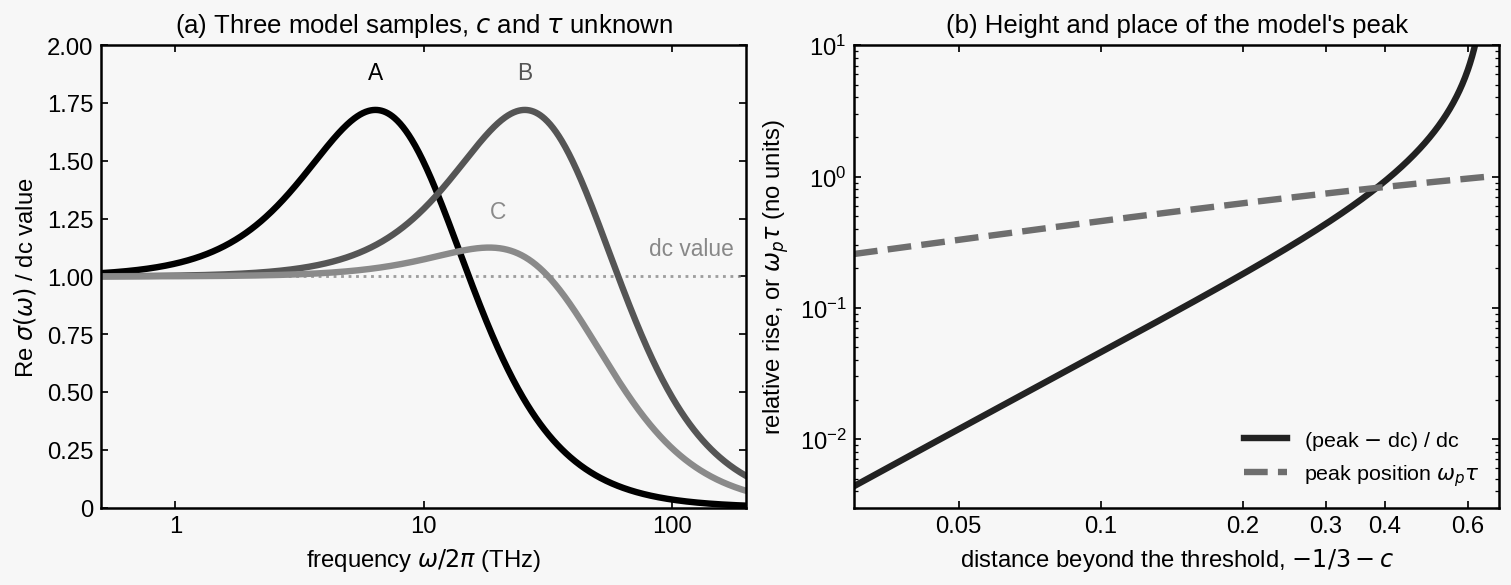

A and B reach the same height. On the logarithmic frequency axis, B is just A slid to the right. C, scaled to its own dc value like the others, is lower and peaks to the left of B. So is C's collision time $\tau$ longer than B's, or is something else moving the peak?

These are Drude-Smith curves. A carrier keeps on average a fraction $c$ of its drift velocity after its first collision and nothing after the second. With $x=\omega\tau$,

$$\frac{\mathrm{Re}\,\sigma(\omega)}{\mathrm{Re}\,\sigma(0)}=\frac{(1+c)+(1-c)x^2}{(1+c)(1+x^2)^2}.$$

Since $\tau$ enters only through $x$, changing it slides the curve sideways and leaves the height alone. The height must therefore give $c$, and then the position gives $\tau$.

**B first.** Take the height of its top above the dotted line and find that value on the solid curve in (b). I land a little short of 0.4 on the horizontal axis, so $c\approx-0.7$. Straight up or down from there, the dashed curve reads $\omega_p\tau\approx0.8$. The peak is near 26 THz:

$$\tau_B\approx\frac{0.8}{2\pi\times26\ \text{THz}}\approx4.9\ \text{fs}.$$

A has the same $c$, so its $\tau$ is longer by the ratio of the two peak frequencies.

**Now C.** The same route with its much smaller rise ends between 0.1 and 0.2, near 0.17, so $c\approx-0.5$. The dashed curve there gives about 0.6, and the peak is near 18 THz:

$$\tau_C\approx\frac{0.6}{2\pi\times18\ \text{THz}}\approx5.3\ \text{fs}.$$

Within my reading error that is B's collision time. The peak has moved because $c$ changed.

**Check without using the peak position.** Setting the ratio above equal to 1 gives, besides $x=0$,

$$x^2=-\frac{1+3c}{1+c}.$$

For $c=-0.5$ this is exactly 1: C should come back down through its dc value at $\omega\tau=1$. With $\tau=5$ fs that means 32 THz. Had I kept B's $\omega_p\tau=0.8$ for C, I would have got 7 fs and a crossing at 23 THz. Follow C down to the dotted line: the crossing settles it for 5 fs.

For real spectra I'd take $\tau$ from this crossing, since a broad, flat top is hard to place in frequency. The height is more forgiving. Around C the solid line in (b) climbs about two decades per decade, so a 20% error in the rise shifts the distance beyond threshold by only about 10%, or 0.02 in $c$. All this assumes free carriers alone, with one $c$ and one $\tau$ for all of them; and a fitted negative $c$ would not by itself prove backward scattering, because the one-collision memory is put in by hand.